Student: A memory chip sits beside a power inductor whose steady stray field is oblique to the bits' easy axis. Why should anything but the axial component shorten retention?

Lecturer: Because the transverse component lowers the pass between the two states. Model each bit as a macrospin of volume V, magnetisation Ms and uniaxial anisotropy constant K at temperature T. In SI units, define Hk = (2/μ₀)(K/Ms), h = H/Hk and Δ₀ = KV/(kBT). The moment and the field H make angles θ and ψ with the easy axis, and φ is their relative azimuth. Orient the axis so that 0 ≤ ψ ≤ π/2. The energy is

E/(KV) = sin²θ − 2h(cos ψ cos θ + sin ψ sin θ cos φ).

At each θ it is lowest at φ = 0, so the pass lies in that plane. For h ≪ 1 the stationary points lie near θ = 0, π/2 and π. Their displacements do not affect the energy to first order, leaving −2h cos ψ, 1 − 2h sin ψ and 2h cos ψ. In units of kBT, the barriers of the disfavoured state (θ ≈ π) and the favoured state are

Δd = Δ₀[1 − 2h(cos ψ + sin ψ)],
Δf = Δ₀[1 − 2h(sin ψ − cos ψ)].

In other quadrants use |cos ψ| and |sin ψ|. Since cos ψ + sin ψ = √2 cos(ψ − π/4), the worst direction is 45°.

Student: But we know neither Δ₀ and Hk nor H and ψ. And Δd cannot distinguish ψ from π/2 − ψ.

Lecturer: So count flips of both states. In these data, made for the exercise, each run holds N = 2.0 × 10⁷ identically written bits for t = 3600 s at the same temperature.

No field: n₀ = 312 flips.
Opposing axial coil field alone, μ₀Hc = 12 mT: nc = 6984.
Inductor alone, disfavoured state: nd = 7871.
Inductor alone, favoured state: nf = 118.

Assume identical, independent bits with lifetime τ = τ₀ exp Δ and an assumed, field-independent attempt time τ₀ = 1 ns. To first order in t/τ, n = Nt/τ, so Δ = ln[Nt/(nτ₀)]. Differences of barriers give

A = ½ ln(nd/nf) = 2Δ₀h cos ψ = 2.10,
B = ln[√(nd nf)/n₀] = 2Δ₀h sin ψ = 1.13,
C = ln(nc/n₀) = 2Δ₀Hc/Hk = 3.11.

With S = √(A² + B²), the model's parameters are

Δ₀ = ln[Nt/(n₀τ₀)] = 39.98,
μ₀Hk = 2Δ₀μ₀Hc/C = 309 mT,
μ₀H = μ₀Hc S/C = 9.20 mT,
ψ = arctan(B/A) = 28.2°.

Student: Four counts for four unknowns leave no residual. How would you know the errors?

Lecturer: From counting statistics. Rare independent flips are Poisson distributed, so the relative errors u = δn/n are independent, with variances 1/n. Take N, t and Hc as error-free. Linearising,

δΔ₀ = −u₀, δA = (ud − uf)/2,
δB = (ud + uf)/2 − u₀, δC = uc − u₀.

With p = cos ψ and q = sin ψ, we have δS = p δA + q δB and δψ = (p δB − q δA)/S, in radians. Hence

δψ = [(p − q)ud/2 + (p + q)uf/2 − p u₀]/S,
δS = (p + q)ud/2 + (q − p)uf/2 − q u₀,
δH/H = δS/S − (uc − u₀)/C,
δHk/Hk = (1/C − 1/Δ₀)u₀ − uc/C.

Collect each u's coefficient, square it, divide by its count, and add to get the variance. The standard errors are 0.06 for Δ₀, 5.3 mT for μ₀Hk, 0.11 mT for μ₀H and 1.9° for ψ. The smallest count, nf, supplies 61 percent of the angle's variance.

Student: Yet you dropped h², and Δ₀ multiplies it.

Lecturer: Then restore it. Displacing a stationary point by x changes E/(KV) by gx + kx²/2, whose stationary value is −g²/(2k). At the minima k = 2 and |g| = 2h sin ψ; at the pass k = −2 and g = 2h cos ψ. The minima fall by h² sin²ψ and the pass rises by h² cos²ψ. Both barriers gain Δ₀h², independent of angle, so the worst direction stays put at this order. The inversion becomes

Hc/Hk = 1 − √(1 − C/Δ₀),
h cos ψ = A/(2Δ₀),
h sin ψ = 1 − √[1 − B/Δ₀ − A²/(2Δ₀)²].

This gives 303 mT for μ₀Hk, 9.09 mT for μ₀H and 29.0° for ψ. The anisotropy field moves by more than its standard error, the angle by less.

Student: You also guessed τ₀.

Lecturer: A tenfold longer τ₀ lowers Δ₀ by ln 10, and the first-order Hk in proportion. It cancels from A, B and C, leaving the first-order H and ψ unchanged. Its field independence matters, though: if the stray field doubled the attempt rate of both states, we would have to subtract ln 2 from B, giving ψ = 11.7°. The error bars are conditional on that premise.

Student: So would turning the chip help?

Lecturer: To first order, the field divides the disfavoured state's lifetime by exp[S(cos ψ + sin ψ)]. That factor is 25.2 as mounted. At ψ = π/4 it peaks at exp(S√2) = 29.1, with a relative error of √2 times the standard error of S, or 5 percent. Turning the easy axis parallel or perpendicular to the same field reduces it to its minimum, exp S = 10.8.

The lifetime reduction factor, τ(0)/τ(H) = exp[S(sin ψ ± cos ψ)] to first order, is plotted against ψ for the disfavoured (+) and favoured (−) states at fixed S = 2.38, with the two count ratios that determined S and ψ. The disfavoured curve is symmetric about π/4, so it takes the favoured state to tell on which side the chip sits. That state outlives a bit in zero field only below π/4, and at π/2 the curves meet: a purely transverse field shortens both lifetimes by a factor of 10.8.

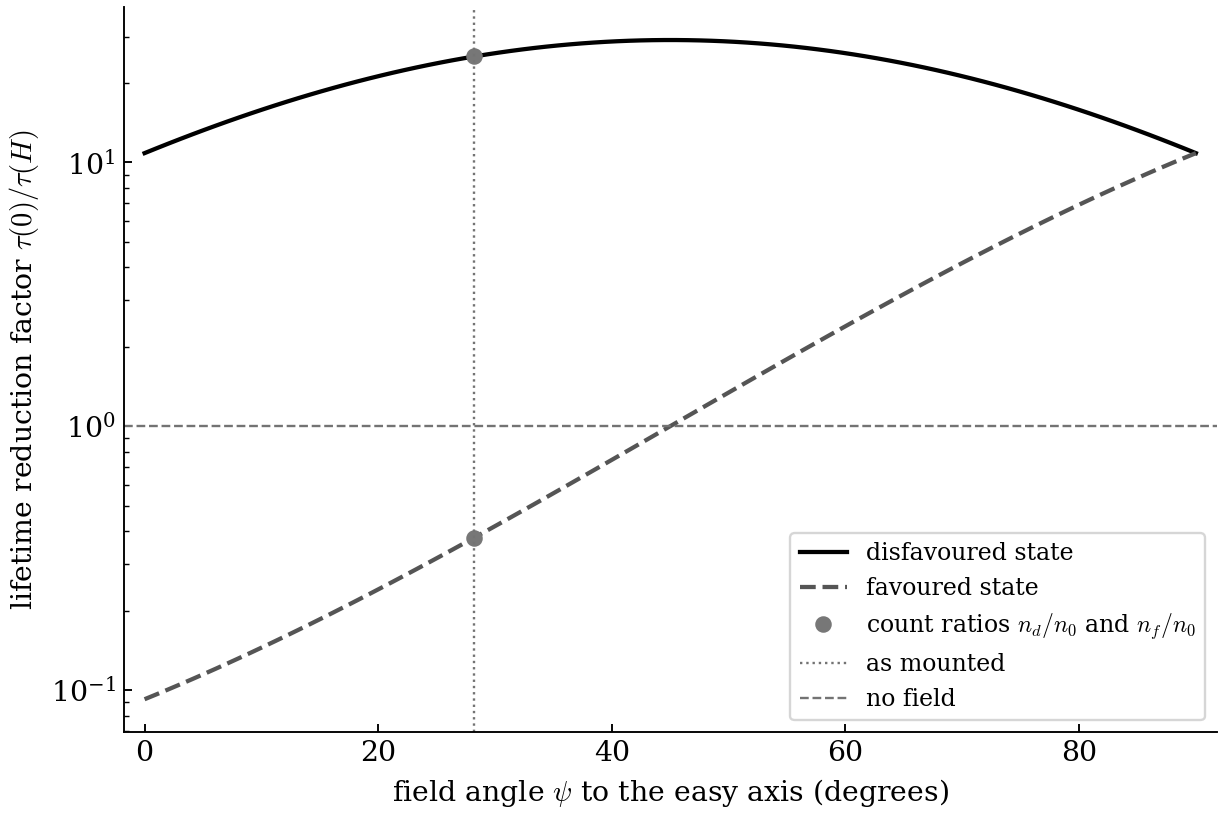

